# Binding correction to recoil-interaction molecular dynamics

Recoil-interaction molecular dynamics, as the term is used here, computes the force between a moving ion and each lattice atom near its path, and leaves out the forces between the lattice atoms during the collision. A struck atom then recoils as if it were unbound. The derivation below restores the binding in its harmonic form and finds the factor by which it changes the energy taken up by the atom.

For a positive force pulse of temporal variance $t_2$ and a well of angular frequency $\omega$, the factor is

$$
R=1-\omega^2t_2+O(\omega^4).
$$

## 1. Premises and conventions

The derivation is classical and uses these premises.

1. A lattice atom of mass $M$ moves along one coordinate $x$, measured from the minimum of the well $\tfrac12M\omega^2x^2$, with $\omega>0$.
2. The atom is initially at rest at the minimum: $x\to0$ and $\dot x\to0$ as $t\to-\infty$.
3. The force $F(t)$ is prescribed. It is a real, piecewise continuous function of time, does not depend on $x$, and satisfies $\int|F|\,dt<\infty$.
4. For the expansion in $\omega$, the pulse also satisfies $F(t)\ge0$, has a positive impulse, and has a finite fourth moment $\int t^4F\,dt$.

Integrals without limits run over all times. The Fourier integral carries no prefactor:

$$
\hat F(\omega)=\int F(t)\,e^{-i\omega t}\,dt .
$$

For a real force, the opposite sign in the exponent replaces $\hat F$ by its complex conjugate and leaves $|\hat F|^2$ unchanged.

The energy of the bound atom is the sum of its kinetic energy and its potential energy in the well. The energy of the unbound atom is kinetic.

## 2. Energy received by the bound atom

Newton's equation is

$$
M\ddot x+M\omega^2x=F(t).
$$

Velocity and displacement are combined into one complex amplitude,

$$
z=\dot x+i\omega x .
$$

Its squared modulus gives the energy of the atom:

$$
E=\tfrac12M\dot x^2+\tfrac12M\omega^2x^2=\tfrac12M|z|^2 .
$$

Differentiate $z$ and insert $\ddot x=F/M-\omega^2x$:

$$
\dot z=\frac FM-\omega^2x+i\omega\dot x
=i\omega(\dot x+i\omega x)+\frac FM
=i\omega z+\frac FM .
$$

Multiplication by $e^{-i\omega t}$ turns the left side and the first term on the right into one derivative:

$$
\frac{d}{dt}\left(e^{-i\omega t}z\right)=\frac{F(t)}{M}\,e^{-i\omega t}.
$$

The initial condition makes $z$ vanish as $t\to-\infty$. The factor $e^{-i\omega t}$ has modulus 1, so $e^{-i\omega t}z$ vanishes there too. Integration up to time $t$ gives

$$
z(t)=\frac{e^{i\omega t}}{M}\int_{-\infty}^{t}F(s)\,e^{-i\omega s}\,ds .
$$

As $t\to\infty$, the integral tends to $\hat F(\omega)$, because $F$ is absolutely integrable. The prefactor $e^{i\omega t}$ drops out of the modulus. The energy left in the atom after the pulse is therefore

$$
\boxed{E(\omega)=\frac{|\hat F(\omega)|^2}{2M}}
$$

This step has not used the sign of $F$. It holds equally for a force that changes direction along the coordinate.

## 3. The unbound atom as reference

Without the well, $M\ddot x=F$. Integration over the pulse gives the final momentum

$$
P=\int F(t)\,dt=\hat F(0),
$$

and the final energy

$$
E_0=\frac{P^2}{2M}.
$$

The same pulse acts on both atoms, so the mass cancels from the ratio:

$$
R(\omega)=\frac{E(\omega)}{E_0}=\frac{|\hat F(\omega)|^2}{P^2}.
$$

## 4. Expansion for a positive pulse

Since $F\ge0$ and $P>0$, the function $F(t)/P$ is non-negative and integrates to 1. It can serve as a weight for averages over the duration of the pulse:

$$
\langle g\rangle=\frac1P\int g(t)F(t)\,dt .
$$

The mean time, the variance and the fourth central moment are

$$
\bar t=\langle t\rangle,\qquad
t_2=\langle(t-\bar t)^2\rangle,\qquad
\mu_4=\langle(t-\bar t)^4\rangle .
$$

Write $|\hat F|^2$ as the product of $\hat F$ and its conjugate, with separate integration times $t$ and $t'$. The imaginary part is odd under exchange of the two times and integrates to zero. What remains is

$$
R(\omega)=\frac1{P^2}\iint F(t)F(t')\cos[\omega(t-t')]\,dt\,dt' .
$$

The cosine can be bounded for every real $y$. For $y\ge0$, integrating $\sin y\le y$ from zero gives $\cos y\ge1-y^2/2$. A second integration gives $\sin y\ge y-y^3/6$, and a third gives the upper bound in

$$
1-\frac{y^2}{2}\le\cos y\le1-\frac{y^2}{2}+\frac{y^4}{24}.
$$

All three expressions are even, so the bounds also hold for $y<0$.

Set $y=\omega(t-t')$. The averages of $(t-t')^2$ and $(t-t')^4$ over both times are now needed. With $\tau=t-\bar t$ and $\tau'=t'-\bar t$, the difference is $t-t'=\tau-\tau'$. Each of $\tau$ and $\tau'$ has zero mean, and the double weight is a product. Terms containing a single power of either variable therefore vanish:

$$
\langle(\tau-\tau')^2\rangle=2t_2,
$$

$$
\langle(\tau-\tau')^4\rangle=2\mu_4+6t_2^2 .
$$

Because the weight is non-negative, averaging preserves the inequalities. The result is

$$
\boxed{1-\omega^2t_2\;\le\;R(\omega)\;\le\;1-\omega^2t_2+\frac{\omega^4}{12}\left(\mu_4+3t_2^2\right)}
$$

For a fixed pulse with finite $\mu_4$, the gap between the bounds is proportional to $\omega^4$. This proves

$$
R(\omega)=1-\omega^2t_2+O(\omega^4).
$$

The mean time $\bar t$ does not enter: a delay of the whole pulse leaves the transferred energy unchanged. 

Three pulses show the same leading coefficient with different complete ratios. Their Fourier integrals are elementary.

| Pulse | Variance $t_2$ | Ratio $R(\omega)$ |
|---|---:|---:|
| Gaussian, $F\propto e^{-t^2/(2s^2)}$ | $s^2$ | $e^{-\omega^2s^2}$ |
| Constant for a duration $T$ | $T^2/12$ | $[\sin(\omega T/2)/(\omega T/2)]^2$ |
| Sudden onset, then $F\propto e^{-t/T}$ | $T^2$ | $1/(1+\omega^2T^2)$ |

Expansion of each ratio gives $1-\omega^2t_2$ through second order. The third pulse is asymmetric, so symmetry in time is not a premise of the result.

$\omega\sqrt{t_2}$, the well frequency times the root-mean-square pulse width, is the variable against which the figure shows the three complete ratios and the leading-order result $1-\omega^2t_2$. On this scale no other parameter of the pulses remains. The curves merge at small $\omega\sqrt{t_2}$; as it grows, the complete ratios separate and stay above the leading-order curve, with the exponentially decaying pulse highest and the constant one lowest of the three.

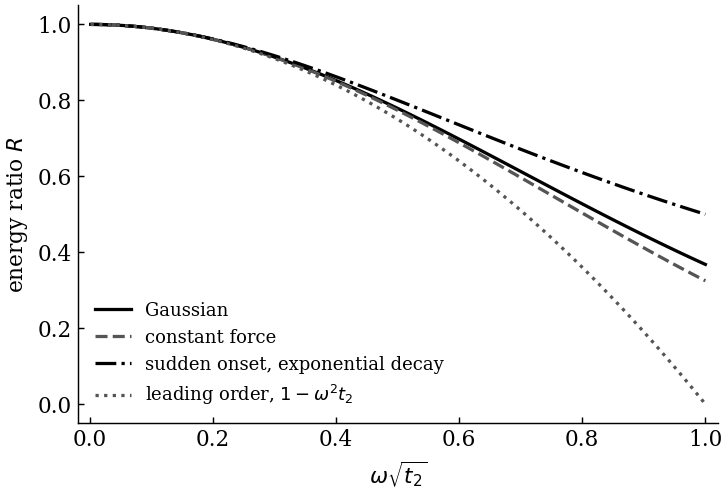

## 5. Force pulse from a passing ion

The ion is assumed to travel on a straight line at constant speed $v$, with impact parameter $b$ from the equilibrium position of the atom. Time zero is the moment of closest approach. The distance is then

$$
r(t)=\sqrt{b^2+v^2t^2}.
$$

The model interaction is a screened Coulomb repulsion with screening length $a$:

$$
V(r)=\frac{C}{r}e^{-r/a},\qquad
C=\frac{Z_1Z_2q_e^2}{4\pi\varepsilon_0}.
$$

Here $Z_1$ and $Z_2$ are the atomic numbers of ion and lattice atom, and $q_e$ is the elementary charge. Let $x$ point from the ion path towards the atom, perpendicular to the path. An increase in $x$ increases the transverse separation, so the transverse force is

$$
F(t)=-\frac{\partial V}{\partial b}
=Cb\,e^{-r/a}\left(\frac1{r^3}+\frac1{ar^2}\right)>0 .
$$

This pulse is positive and decays exponentially at large $|t|$. It satisfies the conditions of Section 4.

### Fourier integral of the potential

Substitute $vt=b\sinh s$. Then $r=b\cosh s$ and $dt/r=ds/v$, which gives

$$
\hat V(\omega)=\frac Cv\int_{-\infty}^{\infty}
\exp\left[-\frac ba\cosh s-i\frac{\omega b}{v}\sinh s\right]ds .
$$

Define

$$
\kappa=\sqrt{\frac1{a^2}+\frac{\omega^2}{v^2}},\qquad
\kappa\cos\theta=\frac1a,\qquad
\kappa\sin\theta=\frac\omega v ,
$$

with $0<\theta<\pi/2$. Since $\cosh(s+i\theta)=\cosh s\cos\theta+i\sinh s\sin\theta$, the exponent equals $-b\kappa\cosh(s+i\theta)$.

The integration line can be moved from imaginary part $\theta$ to the real axis. The integrand has no poles. Between the two lines, the real part of the hyperbolic cosine is at least $\cosh s\cos\theta$, so the end contributions vanish. With the integral representation $K_0(u)=\int_0^\infty e^{-u\cosh s}ds$ of the modified Bessel function,

$$
\hat V(\omega)=\frac{2C}{v}K_0(b\kappa).
$$

### Transverse force, ratio and variance

The exponential decay permits differentiation under the integral. Using $K_0'=-K_1$,

$$
\hat F(\omega)=-\frac{\partial\hat V}{\partial b}
=\frac{2C\kappa}{v}K_1(b\kappa).
$$

At $\omega=0$, $\kappa=1/a$, and the impulse is

$$
P=\frac{2C}{av}K_1(b/a).
$$

The complete transverse energy ratio for this pulse follows by division:

$$
R(\omega)=\left[\frac{a\kappa K_1(b\kappa)}{K_1(b/a)}\right]^2 .
$$

To find the variance, use $d[uK_1(u)]/du=-uK_0(u)$ and $d\kappa/d(\omega^2)=1/(2\kappa v^2)$. The chain rule gives

$$
\left.\frac{d\hat F}{d(\omega^2)}\right|_{\omega=0}
=-\frac{Cb}{v^3}K_0(b/a).
$$

The pulse is even in time, so $\bar t=0$ and $\hat F=P(1-\omega^2t_2/2+\cdots)$. The same derivative is therefore $-Pt_2/2$. Equating the two expressions and inserting $P$ yields

$$
\boxed{t_2=\frac{ab}{v^2}\,\frac{K_0(b/a)}{K_1(b/a)}}
$$

For an ion of mass $m$ and kinetic energy $E_i=\tfrac12mv^2$, the leading fractional reduction becomes

$$
\omega^2t_2=\frac{m\omega^2ab}{2E_i}\,
\frac{K_0(b/a)}{K_1(b/a)} .
$$

At fixed $a$, $b$, $m$ and $\omega$, this reduction is inversely proportional to the ion energy.

### Motion along the ion path

The factor $R$ concerns one direction, the transverse one. In an isotropic harmonic well, the motion parallel to the path is independent and must be counted separately in a total energy balance.

The interaction depends on the parallel coordinate through the ion position minus the atom position. The parallel force is therefore $F_\parallel=(1/v)\,dV/dt$. Integration by parts, with vanishing end values of $V$, gives

$$
\hat F_\parallel(\omega)=\frac{i\omega}{v}\hat V(\omega).
$$

This vanishes at $\omega=0$, so the unbound atom gains no parallel energy from the pulse. The bound atom does. Section 2 applies to this sign-changing force, and the parallel energy divided by the same $E_0$ is

$$
R_\parallel(\omega)=
\left[\frac{a\omega K_0(b\kappa)}{vK_1(b/a)}\right]^2 .
$$

Its leading term is $\omega^2t_2$ multiplied by $(a/b)K_0(b/a)/K_1(b/a)$. The total ratio is consequently

$$
R+R_\parallel=
1-\omega^2t_2\left[1-\frac ab\frac{K_0(b/a)}{K_1(b/a)}\right]+O(\omega^4).
$$

The representation $K_1(u)=\int_0^\infty e^{-u\cosh s}\cosh s\,ds$ shows that $K_0(u)<K_1(u)$ for $u>0$. For $b\ge a$ the bracket is positive, and binding lowers the total transferred energy at leading order.

## 6. Well frequency from a Debye spectrum

The well is defined by displacing one atom while all other lattice atoms stay fixed. In a harmonic crystal of $N$ equal atoms, the mass-scaled force-constant matrix has the squared mode frequencies $\omega_j^2$ as its eigenvalues. Its trace equals their sum.

In the diamond structure, all sites are equivalent by symmetry. The tetrahedral symmetry of a site makes the restoring force on one displaced atom isotropic. Each of the $3N$ diagonal elements is therefore $\omega^2$, and

$$
\omega^2=\frac1{3N}\sum_j\omega_j^2 .
$$

The model assumes a Debye spectrum with cutoff $\omega_D=k_B\Theta_D/\hbar$, where $\Theta_D$ is the Debye temperature. Its normalised mode density is $3\nu^2/\omega_D^3$ for $0\le\nu\le\omega_D$. Hence

$$
\omega^2=\int_0^{\omega_D}\nu^2\frac{3\nu^2}{\omega_D^3}\,d\nu
=\frac35\omega_D^2 .
$$

## 7. Numerical illustration: As$^+$ passing a Si atom

An As$^+$ ion with kinetic energy 500 eV passes a silicon atom at a chosen impact parameter of 2 Å. The masses are 74.92 amu for arsenic and 28.09 amu for silicon, and the atomic numbers are 33 and 14. The screening length is an assumed 0.25 Å. The energies and ratios below are therefore results of the model.

**Well frequency.** The Debye temperature of silicon is 645 K (compiled value, Råsander 2015). Section 6 gives $\omega=$ 6.54 × 10¹³ s$^{-1}$.

**Pulse.** The ion speed is 35.9 km/s. The variance formula gives a root-mean-square pulse width $\sqrt{t_2}$ of 1.91 fs, so $\omega\sqrt{t_2}=$ 0.125.

**Transverse energy.** The unbound atom receives $E_0=$ 91.2 meV. The leading binding correction is

$\omega^2t_2=$ 1.57 %.

The complete ratio for the screened pulse is $R=$ 0.9845, a reduction of 1.55 %. The bound atom therefore receives 89.8 meV in transverse motion.

**Total energy.** The parallel motion adds 0.181 % of $E_0$. The total is 98.6 % of the energy given to the unbound atom, a net reduction of 1.37 %.

**Check of the straight path.** At closest approach, the model potential is 1.12 eV, less than one hundredth of the ion energy. The transverse impulse divided by the initial ion momentum is 0.00827, also below one hundredth.

**Check of the prescribed force.** At $t=0$, the unbound atom has moved by

$$
x(0)=\frac1M\int_{-\infty}^{0}|s|F(s)\,ds
=\frac{P}{2M}\langle|t|\rangle\le\frac{P\sqrt{t_2}}{2M}.
$$

The second equality uses the even pulse, and the inequality is that of Cauchy and Schwarz. The bound is 0.00757 Å, less than one twentieth of $a$. The logarithmic slope of the central force with respect to $b$ has magnitude $1/a+2/b-1/(a+b)$. To first order, a displacement equal to the bound would lower the central force by 3.45 %.

This force change is larger than the fractional binding correction. The calculated ratio therefore isolates binding under a common prescribed pulse; it is not an error estimate for a trajectory whose force follows the moving atom. Under that common pulse, the transverse recoil energy is multiplied by 0.9845, and the total recoil energy by 0.9863.